# One transistor against the load: the low level of a decoder row

## Problem

A row decoder runs from $V_{DD}=3.3\ \mathrm{V}$ and takes 8 address bits. Each of its 256 rows is a pseudo-NMOS NOR gate: 8 n-channel pull-downs in parallel between the row output and ground, and one p-channel load between the supply and the output. The gate of the load is grounded.

Each pull-down compares one address bit with the corresponding bit of the row's label. Its gate is at $V_{DD}$ if the two bits differ and at 0 V if they agree. The selected row therefore has no active pull-down, and a row whose label differs from the address in one bit has one.

The transistors are model devices with these data:

| Quantity | Symbol | Value |
|---|---|---|
| Threshold magnitude, both types (assumed) | $V_T$ | 0.6 V |
| n-channel process transconductance (assumed) | $k_n'$ | 0.1 mA/V² |
| p-channel process transconductance (assumed) | $k_p'$ | 0.04 mA/V² |
| Width-to-length ratio of each pull-down | $S_n$ | 4 |
| Width-to-length ratio of the load | $S_p$ | 2 |

Find:

1. the output-low level $V_{OL}$ of a row with one active pull-down;
2. the strong-driver estimate of $V_{OL}$ and its error;
3. the static power of the whole decoder;
4. two ways to resize the row so that $V_{OL}$ is at most 0.15 V, and what each does to the power.

**Conventions and premises.** Voltages are measured from ground, and currents are counted positive from the supply towards ground. The device constants are $k_n=k_n'S_n$ and $k_p=k_p'S_p$, and the saturation current carries a factor 1/2. The transistors follow the long-channel square law with constant mobility, no channel-length modulation and no current below threshold. Each source is tied to its body.

## Solution

### Step 1. Write the driver current

**Pause and predict.** The output of a low row is near ground. Does the active pull-down work in its triode region or in saturation?

Its gate is at $V_{DD}$ and its source at ground, so its overdrive is

$$V_{ov}=V_{DD}-V_T=3.3\ \mathrm{V}-0.6\ \mathrm{V}=2.70\ \mathrm{V}.$$

A drain voltage $V$ below $V_{ov}$ puts it in the triode region. At a point where the channel potential is $u$, the mobile charge is proportional to $V_{ov}-u$. The current is the same all along the channel, and integration from source to drain gives

$$I_n=k_n\int_0^{V}(V_{ov}-u)\,du=k_n\left(V_{ov}V-\frac{V^2}{2}\right),\qquad V\le V_{ov}.$$

At $V=V_{ov}$ this reaches $k_nV_{ov}^2/2$, and it keeps that value for larger $V$.

### Step 2. Write the load current

**Pause and predict.** The load has its source at $V_{DD}$ and its gate at 0 V. How does its overdrive compare with that of the driver?

The source-to-gate voltage is $V_{DD}$ and the threshold magnitude is again $V_T$, so the overdrive is the same $V_{ov}$. The load is saturated when its source-to-drain voltage is at least this overdrive:

$$V_{DD}-V\ge V_{DD}-V_T\quad\Longleftrightarrow\quad V\le V_T.$$

Under that condition its current does not depend on the output voltage:

$$I_p=\frac{k_p}{2}V_{ov}^2.$$

For $V>V_T$ the load enters its own triode region, and its current falls until it vanishes at $V=V_{DD}$.

### Step 3. Balance the currents

In the static state no current flows into the next gate, and the inactive pull-downs carry none. The driver must therefore take the whole load current:

$$k_n\left(V_{ov}V_{OL}-\frac{V_{OL}^2}{2}\right)=\frac{k_p}{2}V_{ov}^2.$$

Multiply by $2/k_n$ and collect the terms:

$$V_{OL}^2-2V_{ov}V_{OL}+\frac{k_p}{k_n}V_{ov}^2=0.$$

For $k_p<k_n$ this quadratic has two real roots, $V_{ov}\left[1\pm\sqrt{1-k_p/k_n}\right]$.

**Pause and predict.** Which sign belongs to the circuit?

The plus sign gives a voltage above $V_{ov}$, where the triode expression for the driver no longer holds. The minus sign remains:

$$\boxed{V_{OL}=(V_{DD}-V_T)\left[1-\sqrt{1-\frac{k_p}{k_n}}\right]}$$

The result rests on two conditions, $k_p<k_n$ and $V_{OL}\le V_T$. The second has to be checked once the number is known.

### Step 4. Put in the numbers

The device constants are

$$k_n=0.1\ \mathrm{mA/V^2}\times 4=0.400\ \mathrm{mA/V^2},$$

$$k_p=0.04\ \mathrm{mA/V^2}\times 2=0.0800\ \mathrm{mA/V^2}.$$

Their ratio is $k_p/k_n=0.200$, a pure number. Hence

$$V_{OL}=2.70\ \mathrm{V}\times\left[1-\sqrt{1-0.200}\right]=0.285\ \mathrm{V}.$$

**Check the regions.** This level lies below $V_T=0.6\ \mathrm{V}$, so the load is saturated. It also lies below $V_{ov}$, so the driver is in its triode region. Both assumptions hold.

**Check the currents.** The load supplies

$$I_p=\frac{0.0800\ \mathrm{mA/V^2}}{2}\times(2.70\ \mathrm{V})^2=0.292\ \mathrm{mA}.$$

The driver expression, evaluated at $V_{OL}$, gives 0.292 mA.

**What the level means for the next gate.** An n-channel transistor with a grounded source, driven by this row, is off as long as its gate stays below $V_T$. The row can therefore carry a positive disturbance of up to

$$V_T-V_{OL}=0.315\ \mathrm{V}$$

before that transistor starts to conduct. This cutoff reserve is defined by the threshold, not by the unity-gain points of a transfer curve.

### Step 5. See why one active pull-down is the worst case

**Pause and predict.** Another row differs from the address in two bits. Is its low level higher or lower?

With $m$ active pull-downs in parallel, all have the same gate, source and drain voltages, and their currents add. The balance keeps its form with $k_n$ replaced by $mk_n$:

$$V_{OL}(m)=V_{ov}\left[1-\sqrt{1-\frac{k_p}{mk_n}}\right].$$

As $m$ grows, the square root grows and the level falls.

| Active pull-downs $m$ | $V_{OL}(m)$ in V |
|---|---|
| 1 | 0.285 |
| 2 | 0.139 |
| 4 | 0.0684 |
| 8 | 0.0340 |

The row with one active pull-down has the highest low level, so it sets the size of the driver.

### Step 6. Try the strong-driver estimate

**Pause and predict.** If $k_n\gg k_p$, the output is close to ground. Which term of the driver current can be dropped, and does dropping it make the estimate too high or too low?

The term $V_{OL}^2/2$ is of second order in the small output voltage. Without it the balance is linear:

$$V_{OL}\approx\frac{k_p}{2k_n}(V_{DD}-V_T)=\frac{0.200}{2}\times 2.70\ \mathrm{V}=0.270\ \mathrm{V}.$$

The dropped term reduces the driver current. Omitting it makes the driver look stronger, and the estimate comes out too low.

The error follows from the full formula. Write $s=\sqrt{1-k_p/k_n}$, so that $k_p/k_n=(1-s)(1+s)$. Then

$$\frac{V_{\text{estimate}}}{V_{OL}}=\frac{(1-s)(1+s)/2}{1-s}=\frac{1+s}{2}=1-\frac{V_{OL}}{2V_{ov}}.$$

The relative shortfall is $V_{OL}/(2V_{ov})$, which is 5.3 % here. It tends to zero as $k_p/k_n$ does.

### Step 7. Add up the static power

**Pause and predict.** Rows with many active pull-downs have lower outputs. Do they draw more current than the row with one?

They do not. Every low output lies at or below the level found in Step 4, hence below $V_T$, and every such load is saturated. Each low row draws the same $I_p$, set by its load. The power per low row is

$$P_1=V_{DD}I_p=3.3\ \mathrm{V}\times 0.292\ \mathrm{mA}=0.962\ \mathrm{mW}.$$

The selected row has no path to ground. Its output rises to $V_{DD}$, and its static current is zero. The other 255 rows are low, so the decoder draws

$$P=255\times 0.962\ \mathrm{mW}=0.245\ \mathrm{W}.$$

### Step 8. Resize for a lower output

Let $V^*=0.15\ \mathrm{V}$ be the highest permitted low level. Solving the current balance for the ratio of the constants gives

$$\frac{k_p}{k_n}\le x(2-x),\qquad x=\frac{V^*}{V_{ov}}.$$

The inequality has this direction because $V_{OL}$ rises with $k_p/k_n$. With the data, $x=0.0556$ and the largest permitted ratio is 0.108.

The same relation gives the limit of the saturated-load formula. Setting $V^*=V_T$, which is below $V_{ov}$ here, yields $k_p/k_n\le 0.395$. The original row and both resized rows satisfy it.

**Pause and predict.** You can widen the drivers or narrow the load. Which choice saves power?

**Route A: stronger drivers.** Keep the load and increase the ratio of each pull-down to at least

$$S_n=\frac{k_p}{k_n'\,x(2-x)}=\frac{0.0800\ \mathrm{mA/V^2}}{0.1\ \mathrm{mA/V^2}\times 0.108}=7.41.$$

The load is unchanged, so the decoder still draws 0.245 W.

**Route B: weaker load.** Keep the drivers and reduce the ratio of the load to at most

$$S_p=\frac{k_n\,x(2-x)}{k_p'}=\frac{0.400\ \mathrm{mA/V^2}\times 0.108}{0.04\ \mathrm{mA/V^2}}=1.08.$$

The static current is proportional to $k_p$, and at this limit the decoder power falls to 0.133 W.

Both routes move the crossing of the driver and load currents from the original $V_{OL}$ to the same level $V^*$, but route A keeps the original current there and route B lowers it. The currents are plotted against the output voltage $V$ for one active pull-down, with $V_{DD}=3.3\ \mathrm{V}$ and $V_T=0.6\ \mathrm{V}$ held fixed and each resized transistor at its limiting ratio. Route A crosses the original load line with a steeper driver curve, while route B crosses the original driver curve with a lower load line.

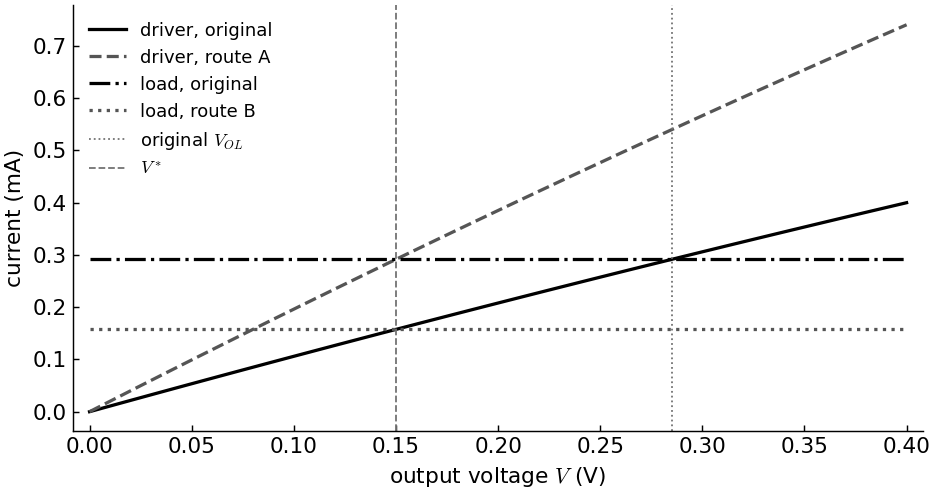

Route B has a price in speed. When a row becomes selected and its pull-downs are off, the load alone charges the output. Its current at every output voltage is proportional to $k_p$. For a fixed output capacitance, the time to rise between two given voltages is therefore proportional to $1/k_p$, and it grows by a factor of 1.85.

## Answers

1. With one active pull-down, $V_{OL}=0.285\ \mathrm{V}$.
2. The strong-driver estimate is 0.270 V, which is 5.3 % too low.
3. The decoder draws 0.245 W of static power.
4. For $V_{OL}\le 0.15\ \mathrm{V}$, either raise $S_n$ to at least 7.41 at unchanged power, or lower $S_p$ to at most 1.08, which brings the power down to 0.133 W or less.

These numbers belong to the model row with the assumed threshold and process transconductances.